Dear colleague,

I model your friction trace at varied scan speed with one coordinate and two states, stuck and slipped. In that model the thermal velocity law holds without logarithmic corrections, provided that the slip force is read as a quantile. Below I derive the model, put numbers in, and compare it with the full sinusoidal potential.

## The mechanical model

Let the tip sit at $x$ on a two-dimensional semiconductor channel and be pulled along a line of lattice period $a$ by a spring of stiffness $k$, whose support moves at speed $v$:

$$V(x,t)=-\frac{E_0}{2}\cos\frac{2\pi x}{a}+\frac{k}{2}(x-vt)^2 .$$

The force you record is the spring pull $F=k(vt-x)$, positive along the scan. With $\theta=2\pi x/a$ and $\varphi=2\pi vt/a$, force balance reads

$$\varphi=\theta+\eta\sin\theta,\qquad \eta=\frac{2\pi^2E_0}{ka^2},\qquad F=F^*\sin\theta,\qquad F^*=\frac{\pi E_0}{a}.$$

Everything about the threshold follows from $d\varphi/d\theta=1+\eta\cos\theta$.

- For $\eta\le1$, $\varphi$ increases strictly with $\theta$. Each support position has one equilibrium, and a slowly pulled tip follows it continuously. The force averaged over a period is proportional to $\int_0^{2\pi}\sin\theta\,(1+\eta\cos\theta)\,d\theta=0$, so there is no quasi-static friction.
- For $\eta>1$, the equilibrium that starts at $\theta=0$ ends at $\cos\theta_c=-1/\eta$, where $\varphi_c=\arccos(-1/\eta)+\sqrt{\eta^2-1}$. Pulled further, the tip must slip.

The force passes its maximum $F^*$ at $\theta=\pi/2$, before the instability. At the instability it is $F^*\sqrt{1-1/\eta^2}$.

The slope of the sticking branch is

$$\frac{dF}{d(vt)}=k\,\frac{\eta\cos\theta}{1+\eta\cos\theta},$$

which equals $k\eta/(1+\eta)$ at $F=0$. At any fixed $\theta$ with $\cos\theta>0$ it tends to $k$ as $\eta\to\infty$.

For numbers I take a model contact with assumed parameters: $a=$ 0.3 nm, $E_0=$ 1.5 eV and $k=$ 0.2 N/m. They give $F^*=$ 2.52 nN and $\eta=$ 264. The initial slope is 0.199 N/m. Without thermal motion the slip comes after a support travel of 12.7 nm. Stick-slip in this contact requires a spring softer than $2\pi^2E_0/a^2=$ 52.7 N/m.

## Reduction to two states

Now let $k\to0$ at fixed $E_0$, $a$ and loading rate $kv$. Then $\eta\to\infty$, the spring acts as a constant force over the width of one well, and $dF/dt=kv$ on the sticking branch. The tip sees the tilted potential $-(E_0/2)\cos(2\pi x/a)-Fx$.

Put $x=a/4+y$ and $f=F^*-F$. Up to third order in $y$, and up to a constant, the potential is

$$U(y)=fy-gy^3,\qquad g=\frac{2\pi^3E_0}{3a^3}.$$

Its minimum and maximum lie at $y=\mp\sqrt{f/(3g)}$. The barrier between them is

$$\Delta U=\frac43 f\sqrt{\frac{f}{3g}}=\frac{(F^*-F)^{3/2}}{\beta},\qquad \beta=\frac{3\pi\sqrt{F^*}}{2\sqrt2\,a}.$$

I take this cubic well as the model at every $F<F^*$. The curvatures at the two stationary points are $\pm2\sqrt{3gf}$. For overdamped motion with friction coefficient $\gamma$ and a barrier high compared with $k_BT$, Kramers' escape rate is the root of the product of their magnitudes, divided by $2\pi\gamma$, times the Boltzmann factor:

$$\Gamma(F)=\frac{\sqrt{2F^*(F^*-F)}}{a\gamma}\,e^{-u},\qquad u=\frac{(F^*-F)^{3/2}}{\beta k_BT}.$$

Let $S$ be the fraction of repeated runs still stuck when the force has reached $F$. I assume that the rate follows the momentary force and that a slipped tip does not return. Then

$$\frac{dS}{dF}=-\frac{\Gamma(F)}{kv}\,S .$$

These two states and this rate are the whole thermal model.

## Closed solution

The square root in the prefactor is, up to a constant, the derivative of the exponent, so the rate integrates in closed form. For a ramp that starts with all tips stuck at $F=0$,

$$S(F)=\exp\left\{-\frac{v_0}{v}\left[e^{-u(F)}-e^{-u(0)}\right]\right\},\qquad v_0=\frac{\eta\,k_BT}{2\gamma a}.$$

The constant comes from $v_0=\tfrac23\,\dfrac{\sqrt{2F^*}}{a\gamma}\,\dfrac{\beta k_BT}{k}=\dfrac{\pi F^*k_BT}{\gamma k a^2}$.

If the cubic model is ramped from $F\to-\infty$ instead, the second exponential vanishes. Define $F_e$ as the force at which a fraction $1/e$ is still stuck. Then $(v_0/v)e^{-u}=1$, and for $v<v_0$

$$F_e=F^*-\left[\beta k_BT\ln\frac{v_0}{v}\right]^{2/3}.$$

This is the thermal velocity law, with no correction inside the two-state model. Any other fixed quantile $S=q$ obeys it too, with $v_0$ replaced by $v_0/\ln(1/q)$, as long as the logarithm stays positive.

## Numbers

Take $T=$ 300 K and an assumed friction coefficient $\gamma=$ 5 × 10⁻⁶ kg/s. Then $v_0=$ 364 µm/s. The cubic barrier at zero force is $u(0)=2\sqrt2E_0/(3k_BT)=$ 54.7. Starting the ramp at $F=0$ therefore changes the exponent of $S$ by $(v_0/v)e^{-u(0)}$, which is 6 × 10⁻²⁰ at the lowest speed below. I drop it.

| $v$ (nm/s) | $\ln(v_0/v)$ | $F_e$ (nN) | $F_e/F^*$ | $H_{\cos}(F_e)$ |
|---|---|---|---|---|
| 10 | 10.5 | 1.68 | 0.667 | 0.731 |
| 100 | 8.20 | 1.81 | 0.718 | 0.794 |
| 1000 | 5.90 | 1.95 | 0.774 | 0.854 |

The last column belongs to the comparison that follows. At 100 nm/s the median slip force, $q=1/2$, is 1.79 nN. It lies below $F_e$ because half the tips have slipped before the stuck fraction has fallen to $1/e$.

## Comparison with the full cosine

Write $F=F^*\cos\alpha$ with $0<\alpha\le\pi/2$. In the soft-spring limit the barrier of the whole tilted cosine and that of its cubic part are

$$\Delta U_{\cos}=E_0(\sin\alpha-\alpha\cos\alpha),\qquad \Delta U=\tfrac83E_0\sin^3\frac{\alpha}{2}.$$

Both vanish at $\alpha=0$. Their derivatives with respect to $\alpha$ are $E_0\,\alpha\sin\alpha$ and $E_0\,2\sin(\alpha/2)\sin\alpha$. Since $2\sin(\alpha/2)<\alpha$, the cosine barrier is the higher one at every force in this range. Their ratio tends to 1 as $F\to F^*$, which is the sense in which the $3/2$ power belongs to the general problem.

The Kramers prefactors are $F^*\sin\alpha/(a\gamma)$ for the cosine and $2F^*\sin(\alpha/2)/(a\gamma)$ for the cubic, so the cosine also has the smaller prefactor. Its escape rate is lower at every force, and on the same ramp from $F=0$ it slips later.

To see how much later, define

$$H_{\cos}(F)=\frac{1}{kv}\int_0^F\Gamma_{\cos}(F')\,dF',$$

so that the stuck fraction is $e^{-H_{\cos}}$. The true $1/e$ force of the cosine has $H_{\cos}=1$. The table lists values below 1 at the model's $F_e$. Raising the force by 1 percent of $F^*$ brings $H_{\cos}$ above 1 at all three speeds. The two-state law thus underestimates the cosine's slip force by less than that amount for these parameters.

The two-state model with its cubic well is set against the full tilted cosine through the stuck fraction $S$ as a function of force, at 10 and 1000 nm/s, with $T=$ 300 K, $a=$ 0.3 nm, $E_0=$ 1.5 eV, $k=$ 0.2 N/m and $\gamma=$ 5 × 10⁻⁶ kg/s held fixed. At each speed the cosine's curve lies slightly to the right of the cubic one, and this offset is much smaller than the shift between the two speeds. The crossings with the line at $1/e$ mark the slip forces compared above.

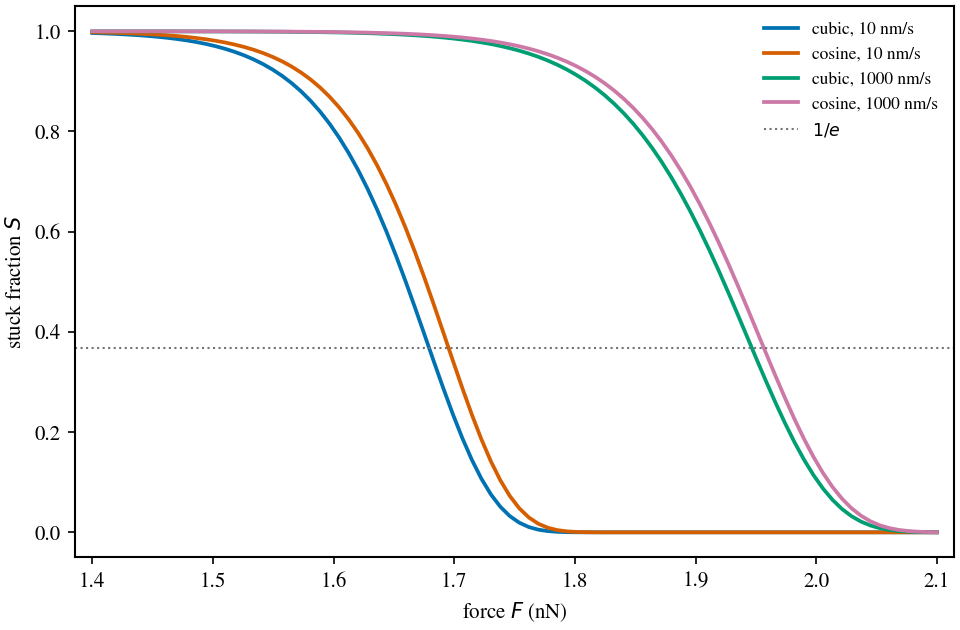

The finite spring can be checked at the level of the barrier. At the same recorded $F$, with the tip at its minimum $x_0$, the full $V$ exceeds the tilted cosine by $k(x-x_0)^2/2$, up to a constant. The barrier rises, to first order in $1/\eta$ by $E_0\alpha^2/\eta$. For the force in the middle row the barriers, in units of $k_BT$, are:

- cubic well: 8.20
- tilted cosine, soft-spring limit: 8.32
- full potential with the finite spring: 8.45

## Where the slow logarithms come from

The corrections in the general statement depend on which force is reported and which prefactor is used.

**Most probable force.** In the two-state model the density of slip forces is proportional to $u^{1/3}\exp[-u-(v_0/v)e^{-u}]$. Setting its derivative to zero gives

$$u=\ln\frac{v_0}{v}-\ln\left(1-\frac{1}{3u}\right).$$

The last term vanishes as $u$ grows. At 100 nm/s the solution is $u=$ 8.24, against $\ln(v_0/v)=$ 8.20. The peak of the model's slip-force distribution then lies at 1.80 nN, below $F_e=$ 1.81 nN.

**Constant attempt rate.** Suppose the prefactor of $\Gamma$ is a constant $f_0$. The most probable force satisfies $d\ln\Gamma/dF=\Gamma/(kv)$, or

$$u+\frac13\ln u=\ln\frac{v_1}{v},\qquad v_1=\frac{2f_0(\beta k_BT)^{2/3}}{3k}.$$

This too has a closed solution, $u=\tfrac13W\!\left(3(v_1/v)^3\right)$, with $W$ the principal Lambert function. Since $\ln u/u\to0$ for large $u$, the law $u\simeq\ln(v_1/v)$ is recovered as $v\to0$, with a correction that is itself a logarithm of a logarithm.

## What to do with your traces

Start each run with the tip stuck at $F=0$, record the first slip, and repeat at each speed. Take the same quantile of the slip force throughout. Under the premises above, $(F^*-F)^{3/2}$ plotted against $\ln v$ is a straight line of slope $-\beta k_BT$.

The slope is tied to the lattice. For quantile forces $F_1$ and $F_2$ at speeds $v_1<v_2$, and with $F^*$ known,

$$a=\frac{3\pi k_BT\,\ln(v_2/v_1)}{2\sqrt2\,F^*\left[(1-F_1/F^*)^{3/2}-(1-F_2/F^*)^{3/2}\right]} .$$

The first and last rows of the table return $a=$ 0.300 nm, the period that was put in. If your traces return a period that differs from the one you read off along the scan line by more than the statistical and measurement errors, at least one premise of the model or one input value, such as $F^*$ or $T$, is wrong.